\section*{Spin-exchange time from precession at low field}

\subsection*{Problem}

A model vapour of $^{85}$Rb is weakly polarized across a magnetic field along $z$ and then left in the dark. Its transverse spin precesses at the frequency $\nu=\omega/2\pi$, and the amplitude decays as $e^{-\Gamma t}$. The field is $B=B_i+B_s>0$. The applied fields $B_i$ are taken as free of error, and $B_s$ is a constant stray field along the same axis. The $N=6$ pairs of readings below are made up for the exercise and rounded.

\begin{center}
\begin{tabular}{ccc}
\hline
$B_i$ (nT) & $\nu_i$ (Hz) & $\Gamma_i$ (s$^{-1}$)\\
\hline
20 & 51.0 & 16.0\\
40 & 94.9 & 19.5\\
60 & 139.5 & 24.2\\
80 & 183.9 & 30.3\\
100 & 227.8 & 39.4\\
120 & 272.2 & 49.5\\
\hline
\end{tabular}
\end{center}

All errors are independent and have zero mean. Their standard deviations, rounding included, are $\sigma_\nu=0.2$ Hz and $\sigma_\Gamma=0.3$ s$^{-1}$; write $\sigma_\omega=2\pi\sigma_\nu$. Treating the nuclear spin $I$ as unknown, find $I$, the stray field $B_s$, the spin-exchange time $T_{\rm SE}$ and the zero-field decay rate $\Gamma_0$, each with its standard error.

\subsection*{Model}

Angular momenta are in units of $\hbar$. The ground state has electron spin $S=1/2$ and nuclear spin $I\ge1$, with $\mathbf F=\mathbf I+\mathbf S$. Put $n=2I+1$ and $\tau=T_{\rm SE}$. With the nuclear Zeeman term omitted,
\begin{equation}
H=A\,\mathbf I\cdot\mathbf S+\hbar\gamma B S_z,\qquad \gamma=\frac{g_s\mu_B}{\hbar},
\end{equation}
where $g_s=2.0023$ and $\gamma=176.09$ s$^{-1}$\,nT$^{-1}$. Exchange collisions are sudden and binary, with partners described by the same density matrix $\rho$. Atoms are also replaced by unpolarized ones at the rate $\Gamma_0$. The equation of motion, which defines $\tau$ and $\Gamma_0$, is
\begin{equation}
\dot\rho=-\frac{i}{\hbar}[H,\rho]
+\frac{\varphi\,(1+4\langle\mathbf S\rangle\cdot\mathbf S)-\rho}{\tau}
-\Gamma_0\Big(\rho-\frac{1}{2n}\Big),
\label{master}
\end{equation}
with $\varphi=\rho/4+\sum_k S_k\rho S_k$. The operator $\varphi$ has the nuclear state of $\rho$ and an unpolarized electron.

Two further premises are used.
\begin{enumerate}
\item The hyperfine angular frequency far exceeds $\gamma B$, $1/\tau$ and $\Gamma_0$. Coherences between the manifolds $a$ ($F=I+1/2$) and $b$ ($F=I-1/2$) are dropped, and the Zeeman term is kept to first order.
\item The polarization is low. Equation~\eqref{master} is linearized in $\delta\rho=\rho-1/(2n)$.
\end{enumerate}

\subsection*{Two coupled spins}

Let $P_a$ and $P_b$ project on the manifolds, and define $\mathbf f_a=\langle\mathbf FP_a\rangle$ and $\mathbf f_b=\langle\mathbf FP_b\rangle$. By the projection theorem, $\mathbf S$ acts as $\mathbf F/n$ in $a$ and as $-\mathbf F/n$ in $b$. Hence
\begin{equation}
\langle\mathbf S\rangle=\frac{\mathbf f_a-\mathbf f_b}{n},\qquad
\langle\mathbf I\rangle=\frac{(n-1)\mathbf f_a+(n+1)\mathbf f_b}{n},
\label{proj}
\end{equation}
and the two manifolds precess in opposite senses at $\Omega=\gamma B/n$.

The linearized collision term is invariant under rotations, and the Zeeman term rotates each manifold, so tensor ranks do not mix. The vector part of $\delta\rho$ is
\begin{equation}
\delta\rho=\frac{\mathbf f_a\cdot\mathbf FP_a}{t_a}+\frac{\mathbf f_b\cdot\mathbf FP_b}{t_b},\qquad
t_{a,b}={\rm Tr}\,(F_z^2P_{a,b})=\frac{n(n\pm1)(n\pm2)}{12},
\end{equation}
with the upper signs for $a$. The vector part of $\varphi$ acts on the nucleus alone, so by the Wigner--Eckart theorem it is proportional to $\mathbf I$. Its coefficient is fixed by the unchanged $\langle\mathbf I\rangle$ and by ${\rm Tr}\,I_z^2=n(n^2-1)/6$, the trace running over all $2n$ states. The collision term becomes
\begin{equation}
\tau\,\delta\dot\rho\,\big|_{\rm SE}=-\delta\rho+\frac{6\,\langle\mathbf I\rangle\cdot\mathbf I}{n(n^2-1)}+\frac{2}{n}\,\langle\mathbf S\rangle\cdot\mathbf S .
\label{lin}
\end{equation}
Its trace with $\mathbf F$ vanishes: exchange conserves $\mathbf f_a+\mathbf f_b$. For its trace with $\mathbf FP_a$ use ${\rm Tr}\,(F_zP_aS_z)=t_a/n$ and ${\rm Tr}\,(F_zP_aI_z)=t_a(n-1)/n$:
\begin{equation}
\tau\,\dot{\mathbf f}_a\big|_{\rm SE}=-\mathbf f_a+\frac{n+2}{2n}\langle\mathbf I\rangle+\frac{(n+1)(n+2)}{6n}\langle\mathbf S\rangle .
\end{equation}
Insert \eqref{proj}, restore precession and loss, and write $f=f_x+if_y$ for each manifold:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}f_a\\ f_b\end{pmatrix}
=\begin{pmatrix}i\Omega-k_a-\Gamma_0 & k_b\\ k_a & -i\Omega-k_b-\Gamma_0\end{pmatrix}
\begin{pmatrix}f_a\\ f_b\end{pmatrix},
\label{two}
\end{equation}
\begin{equation}
k_a=\frac{(n-1)(n-2)}{3n^2\tau},\qquad k_b=\frac{(n+1)(n+2)}{3n^2\tau}.
\end{equation}

\subsection*{Frequency and width}

Define
\begin{equation}
q=\frac{n^2+2}{3},\qquad r=\frac qn,\qquad K=k_a+k_b=\frac{2q}{n^2\tau},\qquad \omega_0=\frac{\gamma B}{q}.
\end{equation}
Then $k_b-k_a=K/r$ and $\Omega=r\omega_0$. Solutions of \eqref{two} proportional to $e^{(\lambda-\Gamma_0)t}$ obey
\begin{equation}
\lambda^2+K\lambda+r^2\omega_0^2-iK\omega_0=0 .
\end{equation}
With $\zeta=\omega_0/K$, the root that vanishes at zero field is
\begin{equation}
\frac{\lambda}{K}=-\frac12+\sqrt{\frac14+i\zeta-r^2\zeta^2}.
\label{root}
\end{equation}
The other root is $-K-\lambda$. For $\Omega\ll K$ its mode dies out in a time of order $1/K$, and the readings refer to the surviving mode: $\omega={\rm Im}\,\lambda$ and $\Gamma=\Gamma_0-{\rm Re}\,\lambda$. Expansion of \eqref{root} gives
\begin{align}
\omega&=\omega_0\left[1+2(r^2-1)\zeta^2+O(\zeta^4)\right],\label{wser}\\
\Gamma-\Gamma_0&=K(r^2-1)\zeta^2\left[1+(r^2-5)\zeta^2+O(\zeta^4)\right].\label{gser}
\end{align}
To leading order the spin therefore precesses at $\omega_0$ and decays at $\Gamma=\Gamma_0+1/T_2$, where
\begin{equation}
\omega_0=\frac{g_s\mu_BB}{q\hbar},\qquad
\frac1{T_2}=C\,\omega_0^2\,T_{\rm SE},\qquad
C=\frac{q^2-(2I+1)^2}{2q}.
\label{serf}
\end{equation}
This is the spin-exchange relaxation-free linewidth. It holds under the premises of the model together with $\Omega\ll K$. At fixed field the exchange width falls as collisions become more frequent, and at fixed collision rate it vanishes as $B^2$.

Collisions share the spin between $a$ and $b$ with the weights $k_b/K$ and $k_a/K$. With these weights the two frequencies $\pm\Omega$ have the mean $\omega_0$ and the variance $\Omega^2-\omega_0^2$. The width in \eqref{serf} equals that variance divided by $K$.

At leading order the frequency is independent of $\tau$ and $\Gamma_0$. The inversion thus splits: frequencies give $I$ and $B_s$, and decay rates then give $\tau$ and $\Gamma_0$.

\subsection*{Step 1: nuclear spin and stray field}

Bars denote means over the $N$ readings, and $\omega_i=2\pi\nu_i$. By \eqref{serf}, $\omega_i$ is linear in $B_i$ with slope $p=\gamma/q$. Least squares gives
\begin{equation}
p=\frac{\sum_i(B_i-\bar B)\,\omega_i}{S_{BB}},\qquad S_{BB}=\sum_i(B_i-\bar B)^2 .
\label{slope}
\end{equation}
The estimate is a linear combination of independent readings, so their variances add with squared coefficients: $\sigma_p=\sigma_\omega/\sqrt{S_{BB}}$. First-order propagation through $q=\gamma/p$ and $I=(\sqrt{3q-2}-1)/2$ gives
\begin{equation}
\sigma_q=q\,\frac{\sigma_p}{p},\qquad \sigma_I=\frac{3\sigma_q}{4\sqrt{3q-2}} .
\end{equation}
The data yield $p=(13.905\pm0.015)$ s$^{-1}$\,nT$^{-1}$, and so
\begin{equation}
q=12.664\pm0.014,\qquad I=2.4996\pm0.0017.
\end{equation}
The sum of squared residuals in units of $\sigma_\omega^2$ is $\chi^2=3.8$, against an expectation of $N-2=4$.

The nuclear spin is a multiple of $1/2$. The candidates $I=2$, $5/2$ and $3$ have $q=9$, $38/3$ and $17$. The fitted $q$ lies within one standard error of $38/3$ and selects $I=5/2$, the spin of $^{85}$Rb. From here on $n=6$ and $q=38/3$ are fixed and carry no error, and with them
\begin{equation}
r=\frac{19}{9},\qquad K=\frac{19}{27\tau},\qquad C=4.912.
\end{equation}
With the slope fixed, the least-squares line has one free parameter and passes through $(\bar B,\bar\omega)$:
\begin{equation}
\omega_{0i}=\bar\omega+\frac{\gamma}{q}(B_i-\bar B),\qquad
B_s=\frac{q\bar\omega}{\gamma}-\bar B,\qquad
\sigma_{B_s}=\frac{q\,\sigma_\omega}{\gamma\sqrt N}.
\label{line}
\end{equation}
From $\bar\omega=1015.05$ s$^{-1}$ follows $B_s=(3.017\pm0.037)$ nT.

\subsection*{Step 2: exchange time and zero-field rate}

Put $x_i=\omega_{0i}^2$ and $\beta=C\tau$. Equation~\eqref{serf} becomes the straight line $\Gamma_i=\Gamma_0+\beta x_i$. With $S_{xx}=\sum_i(x_i-\bar x)^2$, the least-squares estimates are
\begin{equation}
\beta=\sum_iu_i\Gamma_i,\qquad \Gamma_0=\sum_iv_i\Gamma_i,\qquad
u_i=\frac{x_i-\bar x}{S_{xx}},\qquad v_i=\frac1N-\bar x\,u_i .
\label{est}
\end{equation}
Here $\bar x=1.256$ ms$^{-2}$ and $\sqrt{S_{xx}}=2.408$ ms$^{-2}$. The fit gives $\beta=11.81$ $\mu$s and $\Gamma_0=14.99$ s$^{-1}$, with the following residuals.

\begin{center}
\begin{tabular}{ccc}
\hline
$B_i$ (nT) & $x_i$ (ms$^{-2}$) & $\Gamma_i-\Gamma_0-\beta x_i$ (s$^{-1}$)\\
\hline
20 & 0.102 & $-0.20$\\
40 & 0.358 & $0.29$\\
60 & 0.767 & $0.15$\\
80 & 1.332 & $-0.41$\\
100 & 2.051 & $0.20$\\
120 & 2.925 & $-0.02$\\
\hline
\end{tabular}
\end{center}

In units of $\sigma_\Gamma^2$ their squares sum to $\chi^2=3.9$, with four degrees of freedom.

\subsection*{How the errors carry through}

Two kinds of error enter \eqref{est}. Each $\Gamma_i$ has its own error $\eta_i$, of variance $\sigma_\Gamma^2$. In addition, by \eqref{line}, all $\omega_{0i}$ share the error $\epsilon$ of $\bar\omega$, which has variance $\sigma_\omega^2/N$ and is independent of the $\eta_i$.

To first order the abscissa used exceeds the true one by $2\omega_{0i}\epsilon$. In terms of the abscissa used and the true parameters, the readings are
\begin{equation}
\Gamma_i=\Gamma_0+\beta x_i+(\eta_i-2\beta\omega_{0i}\epsilon).
\end{equation}
The estimates \eqref{est} reproduce a straight line without error, so their errors come from the bracket:
\begin{equation}
\delta\beta=\sum_iu_i\eta_i-2\beta U\epsilon,\qquad
\delta\Gamma_0=\sum_iv_i\eta_i-2\beta V\epsilon,
\label{prop}
\end{equation}
where
\begin{equation}
U=\sum_iu_i\omega_{0i},\qquad V=\sum_iv_i\omega_{0i}=\bar\omega-\bar xU .
\end{equation}
Square and average, using $\sum_iu_i=0$ and $\sum_iu_i^2=1/S_{xx}$:
\begin{align}
\sigma_\beta^2&=\frac{\sigma_\Gamma^2}{S_{xx}}+\frac{4\beta^2U^2\sigma_\omega^2}{N},\label{varb}\\
\sigma_{\Gamma_0}^2&=\sigma_\Gamma^2\Big(\frac1N+\frac{\bar x^2}{S_{xx}}\Big)+\frac{4\beta^2V^2\sigma_\omega^2}{N},\\
{\rm cov}(\Gamma_0,\beta)&=-\frac{\sigma_\Gamma^2\,\bar x}{S_{xx}}+\frac{4\beta^2UV\sigma_\omega^2}{N}.
\end{align}
The data give $U=0.474$ ms and $V=420$ s$^{-1}$. Since $C$ is fixed, $\sigma_\tau/\tau=\sigma_\beta/\beta$. The two terms of \eqref{varb} contribute relative errors of 1.06\% and 0.049\%, added in quadrature, so the decay-rate errors dominate. The parameters of the model vapour are
\begin{equation}
T_{\rm SE}=(2.403\pm0.025)\ \mu{\rm s},\qquad
\Gamma_0=(14.99\pm0.20)\ {\rm s}^{-1}.
\end{equation}
Their correlation coefficient is ${\rm cov}(\Gamma_0,\beta)/(\sigma_{\Gamma_0}\sigma_\beta)=-0.79$. It is negative because the data lie at positive $x$: raising the slope about the centroid lowers the intercept.

\subsection*{Check of the low-field premise}

The fitted $\tau$ gives $K=293$ ms$^{-1}$, and at the largest field $\Omega/K=0.0123$. The leading terms of \eqref{wser} and \eqref{gser} that the fits omit are
\begin{equation}
\Delta\omega_i=2(r^2-1)\zeta_i^2\,\omega_{0i},\qquad
\Delta\Gamma_i=(r^2-5)\zeta_i^2\,\beta x_i,\qquad \zeta_i=\frac{\omega_{0i}}{K}.
\end{equation}
They act as systematic errors of the readings. Through \eqref{slope} and \eqref{line} they shift the estimates by
\begin{equation}
\Delta q=-\frac{q^2}{\gamma S_{BB}}\sum_i(B_i-\bar B)\Delta\omega_i,\qquad
\Delta B_s=\frac q\gamma\,\overline{\Delta\omega}.
\end{equation}
The shifts of $\beta$ and $\Gamma_0$ follow from \eqref{prop} with $\eta_i=\Delta\Gamma_i$ and $\epsilon=\overline{\Delta\omega}$. In units of the respective standard errors, the shifts are $-0.26$ for $q$, $0.27$ for $B_s$, $-0.014$ for $\tau$ and $-0.007$ for $\Gamma_0$. Each is below one third in magnitude, so the leading-order law \eqref{serf} suffices for these data.

Let all total fields be multiplied by $s$, at fixed $\sigma_\Gamma$ and $\sigma_\omega$. Then $u_i\propto s^{-2}$ and $U\propto s^{-1}$, while $\Delta\omega_i\propto s^3$ and $\Delta\Gamma_i\propto s^4$. The two random contributions to $\sigma_\tau/\tau$ fall as $s^{-2}$ and $s^{-1}$, and the systematic shift of $\tau$ grows as $s^2$, as long as $\Omega\ll K$.

\subsection*{Predictions from the fitted model}

Exchange doubles the zero-field width at the total field $B_{\rm d}=(q/\gamma)\sqrt{\Gamma_0/\beta}$. Its relative error is $\tfrac12(\delta\Gamma_0/\Gamma_0-\delta\beta/\beta)$, so
\begin{equation}
\frac{\sigma_{B_{\rm d}}^2}{B_{\rm d}^2}=\frac14\left[\frac{\sigma_{\Gamma_0}^2}{\Gamma_0^2}+\frac{\sigma_\beta^2}{\beta^2}-\frac{2\,{\rm cov}(\Gamma_0,\beta)}{\Gamma_0\beta}\right].
\end{equation}
This gives $B_{\rm d}=(81.1\pm0.9)$ nT. Omitting the covariance would understate the error as 0.7 nT.

In the opposite limit $\Omega\gg K$, with the other premises retained, \eqref{root} tends to $\lambda=i\Omega-k_a$. The exchange width of this mode is then independent of the field:
\begin{equation}
k_a=\frac{5}{27\,T_{\rm SE}}=(77.1\pm0.8)\ {\rm ms}^{-1},
\end{equation}
with the same relative error as $T_{\rm SE}$. At the largest field of the data, the same collisions contribute $1/T_2=34.5$ s$^{-1}$, which is 0.045\% of $k_a$.

The decay rate bends away from the quadratic law and levels off toward $\Gamma_0+k_a$ as the field passes about 10 $\mu$T, where $\Omega=K$. The figure shows $\Gamma$ against the applied field, from the full root \eqref{root} and from the low-field law \eqref{serf}, with $T_{\rm SE}$, $\Gamma_0$ and $B_s$ held at their fitted values. The six readings lie far below this crossover, where the two curves coincide and the exchange width is comparable to $\Gamma_0$.

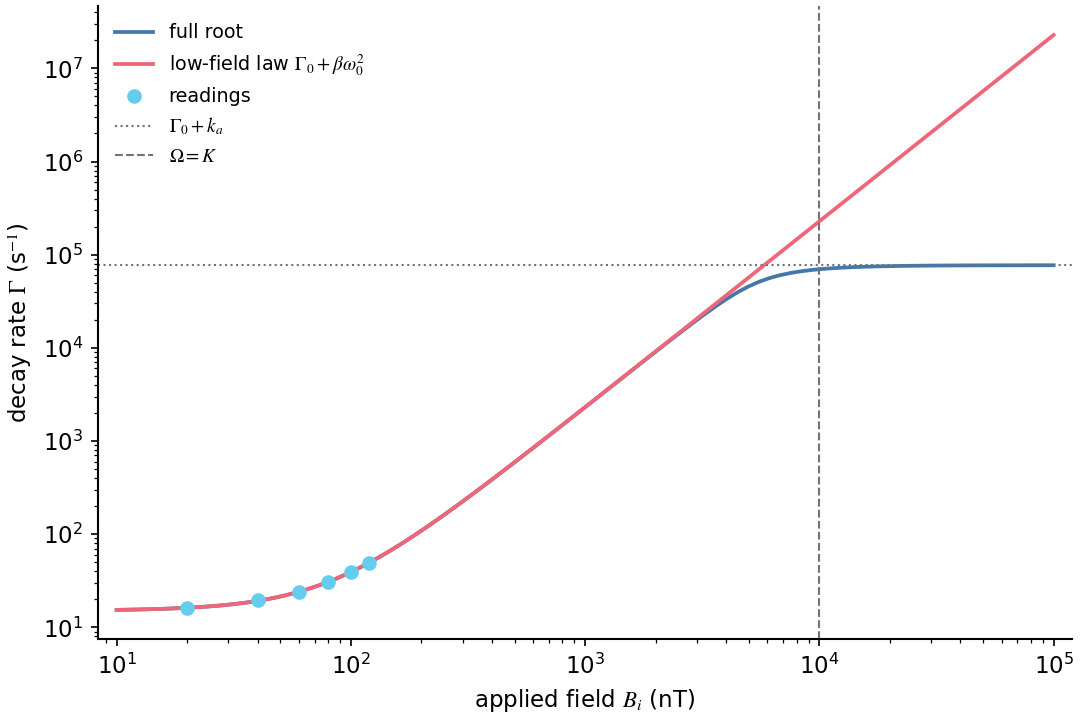

